# Seaton's theorem: quantum defects and threshold phase shifts

## Setting and statement

Use atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. An electron of angular momentum $l$ moves around a fixed ion in a real, local, energy-independent central potential. The potential is piecewise continuous, no more singular than $1/r$ at the origin, and equal to $-Z/r$, with $Z>0$, outside a core radius $a$. With $\rho=Zr$ and $\epsilon=2E/Z^2$, the reduced radial function outside the core obeys

$$u''+\left[\epsilon+\frac{2}{\rho}-\frac{l(l+1)}{\rho^2}\right]u=0. \tag{1}$$

Below threshold write $\epsilon=-1/\nu^2$ with $\nu>0$. The levels lie at $\nu_n=n-\mu_n$, with $n$ an integer, which defines the quantum defects $\mu_n$.

Above threshold write $E=k^2/2$ and $\gamma=Z/k$, so that $\epsilon=1/\gamma^2$. The regular and irregular Coulomb functions $F$ and $G$ behave at large $r$ as

$$G+iF\sim e^{i(kr+\gamma\ln 2kr-l\pi/2+\sigma)},\qquad \sigma=\arg\Gamma(l+1-i\gamma).$$

The phase shift is defined by $u\propto F\cos\delta+G\sin\delta$ outside the core. We suppress the index $l$ on $\delta$ and $\mu$, and take $\delta$ and $\pi\mu$ modulo $\pi$. Seaton's theorem states that

$$\delta(E\to0^+)=\pi\lim_{n\to\infty}\mu_n. \tag{2}$$

Both routes below prove (2), and the first also extends it to $k>0$. Both use Poincaré's theorem: a solution normalised at the origin by the energy-independent condition $u/\rho^{l+1}\to1$ is, together with its derivative, an entire function of $\epsilon$ at each fixed $\rho$.

## Route 1: continue the K function through threshold

### Step 1. Isolate the singular energy dependence

In terms of Kummer's function $M$, the regular solution of (1) is

$$f=\frac{(2\rho)^{l+1}}{(2l+1)!}\,e^{-\rho/\nu}M(l+1-\nu,\,2l+2,\,2\rho/\nu).$$

It is entire in $\epsilon$ by Poincaré's theorem. The decaying solution is built from Whittaker's function, which behaves as $W_{\nu,l+1/2}(z)\sim e^{-z/2}z^\nu$ at large $z$:

$$w=\Gamma(l+1-\nu)\,\nu^{-l}\,W_{\nu,l+1/2}(2\rho/\nu).$$

With the rising factorial $(b)_m$ and the digamma function $\psi$, the logarithmic series of $W$ gives

$$e^{\rho/\nu}w=\sum_{m=0}^{2l}\frac{(2l-m)!\,(\nu+l+1-m)_m}{m!\,\nu^m}(2\rho)^{m-l}-A\sum_{m=0}^{\infty}\frac{(l+1-\nu)_m\,(2\rho)^{m+l+1}}{\nu^m\,m!\,(m+2l+1)!}D_m,$$

$$D_m=\ln\frac{2\rho}{\nu}+\psi(l+1+m-\nu)-\psi(m+1)-\psi(m+2l+2).$$

Here $A=\prod_{j=1}^{l}(1+j^2\epsilon)$, with $A=1$ for $l=0$.

> **Predict.** Which pieces of this series are not polynomials in $1/\nu$, and which function do they multiply?

They are $\ln\nu$ and the first digamma function. Write

$$\psi(l+1+m-\nu)=\psi(1-\nu)+\sum_{j=1}^{l+m}\frac{1}{j-\nu}.$$

Each denominator $j-\nu$ cancels against a factor of $A\,(l+1-\nu)_m$. The remainder $\psi(1-\nu)-\ln\nu$ is independent of $m$, so it multiplies the series of $f$. Therefore

$$w=g-A\,h\,f,\qquad h=\psi(1-\nu)+\frac{1}{2\nu}-\ln\nu. \tag{3}$$

The solution $g$ defined by (3) equals $-Af\ln2\rho$ plus a series in $\rho$ whose coefficients are real polynomials in $1/\nu$. The factorials make this series converge uniformly for bounded $1/\nu$, so $g$ is entire in $1/\nu$. To be entire in $\epsilon$ it must also be even in $1/\nu$, and the next step shows that the term $1/2\nu$ in $h$ achieves this.

### Step 2. Cross the threshold

Set $\nu=i\gamma$, which turns $e^{-\rho/\nu}$ into the outgoing wave $e^{ikr}$. Comparing the forms at large $r$ gives

$$w=N(G+iF),\qquad N=\gamma^{-l}e^{\pi\gamma/2}\,|\Gamma(l+1-i\gamma)|.$$

From $|\Gamma(1-i\gamma)|^2=\pi\gamma/\sinh\pi\gamma$ and the recurrence of $\Gamma$,

$$N^2=\frac{2\pi\gamma A}{B},\qquad B=1-e^{-2\pi\gamma}.$$

The Coulomb function starts at the origin as $F\simeq 2^l\gamma^lN(kr)^{l+1}/(2l+1)!$, so $F=Nf/2\gamma$. Hence $\operatorname{Im}w=NF=\pi Af/B$.

> **Predict.** Use $\operatorname{Im}\psi(1-i\gamma)=1/2\gamma-(\pi/2)\coth\pi\gamma$ to find $\operatorname{Im}h$. How much of $\operatorname{Im}w$ is left for $g$?

The term $1/2\nu$ cancels $1/2\gamma$, and the logarithm adds $-\pi/2$:

$$\operatorname{Im}h=-\frac{\pi}{2}(\coth\pi\gamma+1)=-\frac{\pi}{B}.$$

Thus $-Ahf$ supplies all of $\operatorname{Im}w$, and $g$ is real. A polynomial with real coefficients that is real on the imaginary axis is even. So $g$ is entire in $\epsilon$.

For either sign of $\epsilon$ define

$$q(\epsilon)=\operatorname{Re}\left[\psi(\nu)+\frac{1}{2\nu}-\ln\nu\right].$$

The reflection formula $\psi(1-\nu)=\psi(\nu)+\pi\cot\pi\nu$ then yields

$$h=\begin{cases}q+\pi\cot\pi\nu,&\epsilon<0,\\ q-i\pi/B,&\epsilon>0.\end{cases} \tag{4}$$

Stirling's series gives the same asymptotic expansion on both sides, $q\sim\epsilon/12+\epsilon^2/120+\dots$, so $q$ is continuous at threshold with $q(0)=0$.

### Step 3. Attach the core

Outside the core write the physical solution as $u\propto g+Kf$. Matching at $\rho=Za$ gives the Coulomb-modified K function

$$K(\epsilon)=\frac{ug'-u'g}{u'f-uf'}. \tag{5}$$

As a ratio of entire functions, $K$ is meromorphic in $\epsilon$ and has no branch point at threshold. The value $K=\infty$ stands for $u\propto f$.

Above threshold, $u\propto G+F\cot\delta\propto\operatorname{Re}w+\cot\delta\,\operatorname{Im}w$. Inserting (3) and (4) and reading off the coefficient of $f$ gives

$$\frac{K}{A}+q=\frac{\pi\cot\delta}{B}. \tag{6}$$

> **Predict.** What replaces the right side of (6) at a bound level?

A bound state decays, so $u\propto w$ and $K=-Ah$. For $\nu>l$, where $A>0$, equation (4) turns this into

$$\frac{K}{A}+q=-\pi\cot\pi\nu_n=\pi\cot\pi\mu_n. \tag{7}$$

### Step 4. Compare the two sides

Define a defect function on both sides of threshold by

$$\pi\cot\pi\mu(\epsilon)=\frac{K(\epsilon)}{A(\epsilon)}+q(\epsilon). \tag{8}$$

Modulo 1 it is continuous at $\epsilon=0$, even if $K$ has a pole there. Condition (7) says that $\nu+\mu(\epsilon)$ is an integer. The levels $\epsilon_n$ therefore accumulate at threshold, and $\mu(\epsilon_n)=\mu_n$. By the identity theorem their positions fix $K$, and with it $\mu(\epsilon)$ at positive energy.

Equations (6) and (8) give, for every $l$,

$$\boxed{\cot\delta=\left(1-e^{-2\pi Z/k}\right)\cot\pi\mu(\epsilon).} \tag{9}$$

As $k\to0$ the bracket tends to 1 and $\mu(\epsilon)$ tends to $\lim\mu_n$, which proves (2).

> **Predict.** Does $\delta-\pi\mu(\epsilon)$ contain a term proportional to $k^2/Z^2$?

It does not. With $c=\cot\pi\mu$, the subtraction formula for the tangent gives

$$\tan(\delta-\pi\mu)=\frac{(1-B)\,c}{1+Bc^2},\qquad |\tan(\delta-\pi\mu)|\le\frac{e^{-2\pi Z/k}}{2\sqrt B}. \tag{10}$$

The bound is the maximum over $c$, reached at $|c|=1/\sqrt B$. It vanishes faster than any power of $k/Z$, so $\delta(E)$ and $\pi\mu(E)$ share their whole expansion in $k^2/Z^2$.

## Route 2: follow a phase along the real axis

### Step 1. Solve at zero energy

At $\epsilon=0$, the substitution $x=\sqrt{8\rho}$, $u=x\,C(x)$ turns (1) into Bessel's equation of order $2l+1$. Outside the core the physical solution is therefore

$$u_0\propto x\left[J_{2l+1}(x)\cos\theta-Y_{2l+1}(x)\sin\theta\right]. \tag{11}$$

Matching to the interior fixes the real angle $\theta$, and a pure Coulomb potential has $\theta=0$. The large-argument forms of the Bessel functions give

$$u_0\sim\text{const}\times\rho^{1/4}\sin\left(x-l\pi-\frac{\pi}{4}+\theta\right).$$

### Step 2. Carry the angle outward

Put $\lambda=l+\tfrac12$ and define

$$p^2=\epsilon+\frac{2}{\rho}-\frac{\lambda^2}{\rho^2},\qquad \varphi(\rho)=\int_{\rho_1}^{\rho}p\,d\rho,$$

where $\rho_1$ is the inner zero of $p$. At zero energy, with $s=\sqrt{2\rho-\lambda^2}$,

$$\varphi=2s-2\lambda\arctan\frac{s}{\lambda}=x-\pi\lambda+O(\rho^{-1/2}).$$

> **Predict.** Written as $p^{-1/2}\sin(\varphi+\text{const})$, what constant does $u_0$ carry?

Since $x-l\pi-\pi/4=(x-\pi\lambda)+\pi/4$, the wave is

$$u\propto p^{-1/2}\sin\left(\varphi+\frac{\pi}{4}+\theta\right). \tag{12}$$

To extend (12) to small nonzero $\epsilon$, choose a scaled radius $R$ outside the core with $R\gg\lambda^2$. At fixed $R$, the quantities $u$, $u'$, $p$ and $\varphi$ are continuous in $\epsilon$. So (12) holds at $R$ with a phase error that becomes $O(R^{-1/2})$ as $\epsilon\to0$.

Equation (1) reads $u''+(p^2+1/4\rho^2)u=0$. On an interval free of turning points, the Liouville–Green theorem bounds the further error of (12) by a constant times

$$\int\left|p^{-1/2}\left(p^{-1/2}\right)''+\frac{1}{4\rho^2p}\right|d\rho,$$

provided this integral is small. Take $\rho\ge R$, and below threshold also $\rho\le\nu^2$. There $p^2\ge1/2\rho$, while $p'/p=O(1/\rho)$ and $p''/p=O(1/\rho^2)$. The integrand is then $O(\rho^{-3/2})$, and the integral is $O(R^{-1/2})$ uniformly in $\epsilon$.

### Step 3. Let the wave escape

Above threshold there is no outer turning point, so (12) holds out to infinity. The function $F$ has the same form, with the same $\varphi$ and with $\theta=0$.

> **Predict.** Must you evaluate $\varphi$ at infinity, logarithm included, to find $\delta$?

No: $\delta$ is the phase of $u$ minus the phase of $F$, so $\varphi$ cancels. As $\epsilon\to0^+$, the difference $\delta-\theta$ is at most $O(R^{-1/2})$. Neither $\delta$ nor $\theta$ depends on $R$, so letting $R\to\infty$ gives

$$\delta(0^+)=\theta. \tag{13}$$

### Step 4. Let the wave turn back

Below threshold $p$ has an outer zero $\rho_2$. In the variable $y=\rho/\nu^2$, equation (1) becomes

$$\frac{d^2u}{dy^2}+\left[\nu^2\left(\frac2y-1\right)-\frac{l(l+1)}{y^2}\right]u=0.$$

This has a large parameter $\nu$ and a simple turning point near $y=2$. The Airy connection formula gives the decaying solution near $y=1$, with a phase error $O(1/\nu)$, as

$$u\propto p^{-1/2}\sin\left(\int_\rho^{\rho_2}p\,d\rho+\frac{\pi}{4}\right).$$

> **Predict.** When is this the same wave as (12)?

One argument increases with $\rho$ and the other decreases at the same rate. The sines are proportional when the arguments add to a multiple of $\pi$:

$$\varphi(\rho_2)+\frac{\pi}{2}+\theta\equiv0\pmod\pi.$$

To evaluate the action, substitute $\rho=\nu^2-d\cos t$ with $d=\nu\sqrt{\nu^2-\lambda^2}$:

$$\varphi(\rho_2)=\frac{d^2}{\nu}\int_0^\pi\frac{\sin^2t\,dt}{\nu^2-d\cos t}=\frac{\pi}{\nu}\left(\nu^2-\sqrt{\nu^4-d^2}\right)=\pi(\nu-\lambda).$$

The levels thus satisfy $\pi(\nu_n-l)+\theta\equiv0$, or $\pi\mu_n\equiv\theta$, up to the stated errors. Letting $n\to\infty$ and then $R\to\infty$ removes those errors:

$$\pi\lim_{n\to\infty}\mu_n=\theta. \tag{14}$$

Equations (13) and (14) prove (2). Comparison with (8) links the routes through $K(0)=\pi\cot\theta$.

## Example: the e + Li⁺ p wave from the Li np levels

Model Li⁺ as a nucleus of charge 3 with two electrons spread over a spherical shell of assumed radius $a$ = 1.2 bohr. All numbers below belong to this model. Here $Z=1$, $l=1$, and the potential inside the shell is $-3/r+2/a$. The interior solution is

$$u=r^2e^{-\kappa r}M(2-3/\kappa,\,4,\,2\kappa r),\qquad \kappa^2=\frac4a-\epsilon.$$

Let $L=u'/u$ at $r=a$. Solving (7) with $K$ from (5) gives these levels.

| Level | $\epsilon_n$ | $\mu_n$ |
|---|---|---|
| 2p | -0.26463 | 0.05606 |
| 3p | -0.11615 | 0.06582 |
| 4p | -0.06472 | 0.06907 |
| 10p | -0.01015 | 0.07244 |

> **Predict.** Estimate the threshold phase shift from the first three rows.

The parabola in $\epsilon$ through those three defects reaches 0.07306 at threshold, which predicts $\delta(0^+)$ = 0.2295 rad. Route 2 finds the same angle without any level, by matching (11) at $x=\sqrt{8a}$:

$$\tan\theta=\frac{2(aL+1)J_3(x)-xJ_2(x)}{2(aL+1)Y_3(x)-xY_2(x)}.$$

This gives $\theta$ = 0.2295 rad, or $\theta/\pi$ = 0.07306.

Above threshold, direct matching gives $\tan\delta=-(F'-LF)/(G'-LG)$ at $r=a$, with primes denoting derivatives in $r$. The next table compares this phase shift with the defect function (8).

| $k$ (1/bohr) | $\delta/\pi$ | $\mu(\epsilon)$ | $e^{-2\pi/k}$ |
|---|---|---|---|
| 0.25 | 0.07681 | 0.07681 | 1.2 × 10⁻¹¹ |
| 0.5 | 0.08745 | 0.08745 | 3.5 × 10⁻⁶ |
| 1.0 | 0.12151 | 0.12131 | 0.0019 |

For the first row, the parabola through the bound levels predicts $\delta/\pi$ = 0.07681. In the last row $\delta$ exceeds $\pi\mu$, as (10) requires when $\cot\pi\mu>0$.

Step 4 of Route 1 joins the two sides of threshold, and the plot shows this for $l=1$, $Z=1$ and $a$ = 1.2 bohr, with the four defects $\mu_n$ at $\epsilon<0$ and the first two values of $\delta/\pi$ at $\epsilon>0$. The parabola through the 2p, 3p and 4p defects passes through the 10p defect and crosses threshold at the value from Route 2, $\theta/\pi$ = 0.07306. It then runs on through the two phase shifts, although it was fixed by bound levels alone.

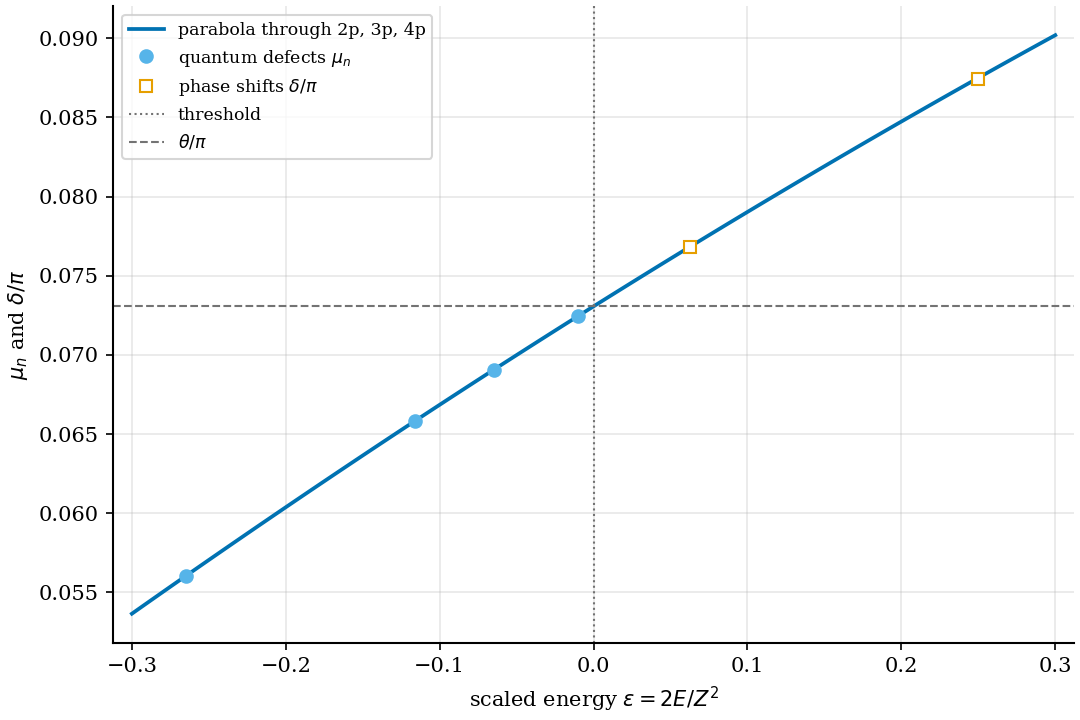

## What each route assumes

**Both routes** assume a single channel with a real, energy-independent potential that is a pure Coulomb attraction beyond a finite radius. They hold $l$ fixed as $\epsilon\to0$ and determine phases modulo $\pi$. Neither requires a weak core, because the core enters through $u'/u$ at its edge.

**Route 1** uses analyticity of the interior solution in $\epsilon$, the logarithmic series of Whittaker's function, and the identities of $\Gamma$ and $\psi$. It adopts (8) as the meaning of the quantum defect away from the levels. With that definition, (9) holds for every $k>0$, and (10) bounds the error of setting $\delta=\pi\mu$.

**Route 2** uses continuity in real $\epsilon$, the asymptotic forms of the Bessel functions, the Liouville–Green bound and the Airy connection formula. It takes $\epsilon\to0$ first and $R\to\infty$ second. It needs neither a complex $\nu$ nor a defect function between the levels, and its conclusion is the threshold equality (2).